# Avalanche breakdown does not depend on the initiating carrier

**Premises and conventions.** The depletion region of a reverse-biased diode fills $0<x<W$, with the p side at $x=0$ and the n side at $x=W$. The field points towards $-x$ and has magnitude $E(x)$. Electrons drift towards $+x$, holes towards $-x$.

- $J_n(x)$ and $J_p(x)$ are the magnitudes of the electron and hole current densities, and $q>0$ is the elementary charge.
- $\alpha(x)$ and $\beta(x)$ are the numbers of pairs that one electron and one hole create per unit path. They are finite and depend on the local field.
- The problem is one-dimensional and in steady state, without recombination in the region. Dopants and voltage fix the field; the charge of the moving carriers is left out.
- $V$ is the full potential drop across the region, built-in part included.

Two abbreviations serve throughout:

$$\varphi(x)=\int_0^x(\alpha-\beta)\,dx',\qquad \Phi=\varphi(W).$$

## Problem 1: one equation for the total current

Electrons enter at $x=0$ with current density $J_{n0}$ and holes enter at $x=W$ with $J_{p0}$. Light or thermal generation adds $g(x)\ge 0$ pairs per volume and time. Find the total current density $J$.

**Solution.** Electrons create $\alpha J_n/q$ pairs per volume and time, holes $\beta J_p/q$. Each pair adds one electron moving to $+x$ and one hole moving to $-x$:

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p+qg,\qquad -\frac{dJ_p}{dx}=\alpha J_n+\beta J_p+qg.$$

Subtracting the second equation from the first gives $d(J_n+J_p)/dx=0$, so $J=J_n+J_p$ is the same at every $x$. Put $J_p=J-J_n$ into the first equation:

$$\frac{dJ_n}{dx}-(\alpha-\beta)J_n=\beta J+qg .$$

Multiply by $e^{-\varphi}$. The left side becomes $d(J_ne^{-\varphi})/dx$. Integrate from $0$ to $W$ with $J_n(0)=J_{n0}$ and $J_n(W)=J-J_{p0}$:

$$(J-J_{p0})e^{-\Phi}-J_{n0}=J\int_0^W\beta e^{-\varphi}dx+q\int_0^W g\,e^{-\varphi}dx .$$

Collect the terms in $J$:

$$\boxed{\;D\,J=J_{n0}+e^{-\Phi}J_{p0}+q\int_0^W g\,e^{-\varphi}dx,\qquad D=e^{-\Phi}-\int_0^W\beta e^{-\varphi}dx\;}$$

The sources stand on the right. $D$ contains the ionisation coefficients and no source.

## Problem 2: three gains and their ratio

Find the gain $M_n$ for pure electron injection, $M_p$ for pure hole injection and $M(x)$ for pairs generated at $x$. Take the case $D>0$.

**Solution.** Gain is $J$ divided by the primary current density. Keep one source at a time in the result of Problem 1:

$$M_n=\frac1D,\qquad M_p=\frac{e^{-\Phi}}{D},\qquad M(x)=\frac{e^{-\varphi(x)}}{D}.$$

The end values agree with the injection gains: $M(0)=M_n$ and $M(W)=M_p$. Division gives

$$\boxed{\;\frac{M_n}{M_p}=e^{\Phi}=\exp\left[\int_0^W(\alpha-\beta)\,dx\right]\;}$$

No assumption on the shape of $E(x)$ entered. If $\beta>\alpha$ throughout the region, then $\Phi<0$ and $M_p>M_n$. In that case $M(x)$ rises steadily from $M_n$ at the p side to $M_p$ at the n side.

## Problem 3: one breakdown condition

(a) Write $1/M_n$ and $1/M_p$ as one minus an ionisation integral. (b) Show that both gains diverge at the same voltage. (c) What happens if one carrier type does not ionise at all?

**Solution.** (a) Since $d(e^{-\varphi})/dx=-(\alpha-\beta)e^{-\varphi}$,

$$\int_0^W(\alpha-\beta)e^{-\varphi}dx=1-e^{-\Phi}.$$

Use this to replace $e^{-\Phi}$ in $D$, then multiply the original $D$ by $e^{\Phi}$:

$$\frac1{M_n}=D=1-\int_0^W\alpha\,e^{-\varphi}dx,\qquad
\frac1{M_p}=e^{\Phi}D=1-\int_0^W\beta\,e^{\Phi-\varphi}dx .$$

The two integrals have different values in general. They reach 1 together, because $e^{\Phi}$ is positive and finite.

(b) Let $D$ and $\Phi$ be continuous in $V$, and let ionisation vanish as $V\to0$. Then $D$ starts at 1. Define the breakdown voltage $V_B$ as the lowest voltage with $D=0$, where such a voltage exists. On $0\le V\le V_B$ the continuous function $\Phi$ is bounded, $|\Phi|\le C$, hence

$$e^{-C}\le \frac{M_n}{M_p}\le e^{C}.$$

As $V\to V_B$ from below, $M_n=1/D$ grows without limit, and the bound forces $M_p$ to do the same. The same holds for $M(x)$ at each $x$, since $\varphi(x)$ is finite there.

At $V_B$ the equation of Problem 1 without sources reads $0\cdot J=0$, so a current can sustain itself without injection. Its parts are

$$J_n(x)=Je^{\varphi(x)}\int_0^x\beta e^{-\varphi}dx',\qquad J_p(x)=Je^{\varphi(x)}\int_x^W\alpha e^{-\varphi}dx' .$$

Both are non-negative, and they add up to $J$ because $D=0$. Breakdown is thus a property of the region and its voltage. It makes no reference to a first carrier.

(c) For $\beta=0$ the definition gives $D=e^{-\Phi}>0$. For $\alpha=0$ part (a) gives $D=1$. In both cases neither gain diverges. The statement of a common breakdown voltage therefore survives: either both gains have it or neither has.

## Problem 4: uniform field

Let $\alpha$ and $\beta$ be positive, constant in $x$ and unequal. Find both gains, the width $W_B$ at breakdown and the limit of $M_n/M_p$ there.

**Solution.** Here $\varphi=(\alpha-\beta)x$, and

$$D=e^{-(\alpha-\beta)W}-\beta\,\frac{1-e^{-(\alpha-\beta)W}}{\alpha-\beta}
=\frac{\alpha e^{-(\alpha-\beta)W}-\beta}{\alpha-\beta}.$$

Hence

$$M_n=\frac{\alpha-\beta}{\alpha e^{-(\alpha-\beta)W}-\beta},\qquad
M_p=\frac{\alpha-\beta}{\alpha-\beta e^{(\alpha-\beta)W}} .$$

Both denominators vanish at

$$W_B=\frac{\ln(\alpha/\beta)}{\alpha-\beta}.$$

Exchanging $\alpha$ and $\beta$ leaves $W_B$ unchanged. For $\beta=\alpha(1+\delta)$ with $\delta\to0$ it becomes $\ln(1+\delta)/(\alpha\delta)\to1/\alpha$. At breakdown $\Phi=\ln(\alpha/\beta)$, so

$$\frac{M_n}{M_p}\to\frac{\alpha}{\beta}.$$

The gains diverge together while their ratio settles at the ratio of the coefficients.

## Problem 5: an InP junction with stronger hole ionisation

A one-sided p⁺–n junction in InP has a uniform donor density of 2 × 10¹⁶ cm⁻³. Its depletion region lies wholly on the n side. The static dielectric constant is $\varepsilon_r=$ 12.34 at 300 K (compiled value, Rakita 2019).

The ionisation law is a model with assumed form and parameters:

$$\alpha=\alpha_0\left(\frac{E}{E_0}\right)^5,\qquad \beta=\beta_0\left(\frac{E}{E_0}\right)^4,$$

with assumed $E_0=$ 500 kV/cm, $\alpha_0=$ 1.5 × 10⁴ cm⁻¹ and $\beta_0=$ 2.5 × 10⁴ cm⁻¹. The gains and voltages below are therefore those of the model.

Reduce the breakdown condition to one equation for the scaled peak field $u=E_m/E_0$.

**Solution.** Poisson's equation with uniform donor charge gives a field that falls linearly from the junction:

$$E=E_m\left(1-\frac xW\right),\qquad W=\frac{\varepsilon_r\varepsilon_0E_m}{qN_D}=W_0u,\qquad V=\tfrac12E_mW=V_0u^2,$$

with $W_0=\varepsilon_r\varepsilon_0E_0/(qN_D)=$ 1.70 µm and $V_0=E_0W_0/2=$ 42.6 V.

Let $t=1-x/W=E/E_m$. The integrals of the coefficients over the whole region are

$$a=\int_0^W\alpha\,dx=\frac{\alpha_0W_0}{6}u^6,\qquad b=\int_0^W\beta\,dx=\frac{\beta_0W_0}{5}u^5 .$$

Integration from the junction to $x$ gives

$$\varphi=a(1-t^6)-b(1-t^5),\qquad \Phi=a-b,\qquad \Phi-\varphi=at^6-bt^5 .$$

The two forms of Problem 3 become

$$\frac1{M_n}=1-\int_0^1 6a\,t^5e^{\,b(1-t^5)-a(1-t^6)}dt,\qquad
\frac1{M_p}=1-\int_0^1 5b\,t^4e^{\,at^6-bt^5}dt .$$

Setting either right side to zero gives an equation for $u$.

**The root is unique in the range used.** Call the first integral $I_n$. Its factor $a$ rises with $u$. For the exponent,

$$u\frac{d(-\varphi)}{du}=5b(1-t^5)-6a(1-t^6).$$

The function $\tfrac65(1-t^5)-(1-t^6)$ has slope $-6t^4(1-t)\le0$ and vanishes at $t=1$. Therefore $1-t^6\le\tfrac65(1-t^5)$ on $0\le t\le1$. The exponent then does not fall with $u$ as long as $36a\le25b$, which means

$$u\le\frac{5\beta_0}{6\alpha_0}=1.39 .$$

In this range $I_n$ rises strictly from zero and passes 1 at most once. Since $V=V_0u^2$, a root found there belongs to the lowest breakdown voltage.

## Problem 6: breakdown from either side

Solve both conditions for the junction of Problem 5. Compare the gains below breakdown, and find the voltage at which each kind of injection reaches a gain of 10.

**Solution.** Solve the electron and hole conditions separately:

| Injection | Condition | Root $u$ | $V_B$ (V) |
|---|---|---|---|
| Electrons at $x=0$ | $1/M_n=0$ | 1.1033 | 51.878 |
| Holes at $x=W$ | $1/M_p=0$ | 1.1033 | 51.878 |

The roots coincide and lie inside the range of Problem 5. At breakdown the peak field is 552 kV/cm and the depletion width is 1.88 µm.

In the model $\alpha/\beta=(\alpha_0/\beta_0)(E/E_0)$. At the peak field of breakdown this ratio is 0.662, and it is smaller at every lower field. Holes thus ionise more readily everywhere in the region at all voltages up to $V_B$, and Problem 2 gives $M_p>M_n$.

The gains follow from the two separate integrals at fixed fractions of $V_B$:

| $V/V_B$ | $M_n$ | $M_p$ | $M_n/M_p$ | $e^{a-b}$ |
|---|---|---|---|---|
| 0.5 | 1.11 | 1.29 | 0.861 | 0.861 |
| 0.9 | 3.28 | 5.47 | 0.600 | 0.600 |
| 0.99 | 29.1 | 53.7 | 0.542 | 0.542 |

The last two columns agree, as Problem 2 requires. As $V\to V_B$ the ratio tends to the finite value 0.535, while both gains diverge.

A fixed finite gain does distinguish the carriers. Setting $1/M_p$ and $1/M_n$ in turn to the inverse of the required gain of 10 yields

- hole injection: $V=$ 49.07 V,
- electron injection: $V=$ 50.33 V.

Hole injection reaches this gain at the lower voltage, and both voltages lie below $V_B$. Light absorbed on the n side of the depletion region, from where holes enter, therefore gives the larger signal gain at a given voltage in this model.

The voltage ratio $V/V_B$ is varied in the figure, which shows the inverse gains $1/M_n$ and $1/M_p$ at the fixed donor density of 2 × 10¹⁶ cm⁻³ and with the ionisation parameters of Problem 5. The curve for holes lies below the one for electrons and crosses the line for a gain of 10 first, yet both reach zero at $V=V_B$.

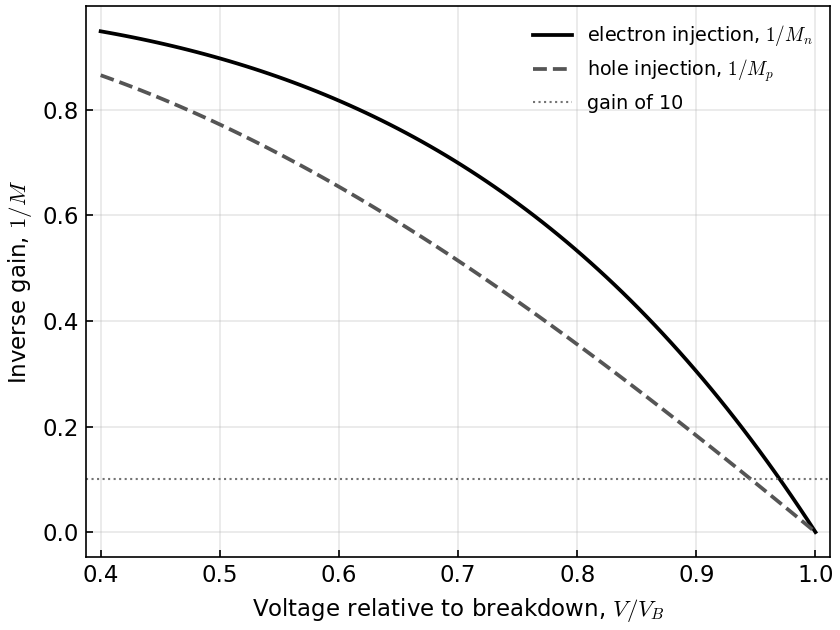

Dark current follows the same rule. Pairs generated thermally at $x$ are multiplied by $M(x)=M_ne^{-\varphi(x)}$, which lies between $M_n$ and $M_p$. Their multiplied current diverges at the same $V_B$. The place of generation and the carrier type set the gain below breakdown; the breakdown voltage follows from $D(V_B)=0$ alone:

$$\boxed{\;\int_0^W\alpha\,e^{-\varphi}dx=1\quad\Longleftrightarrow\quad\int_0^W\beta\,e^{\Phi-\varphi}dx=1\;}$$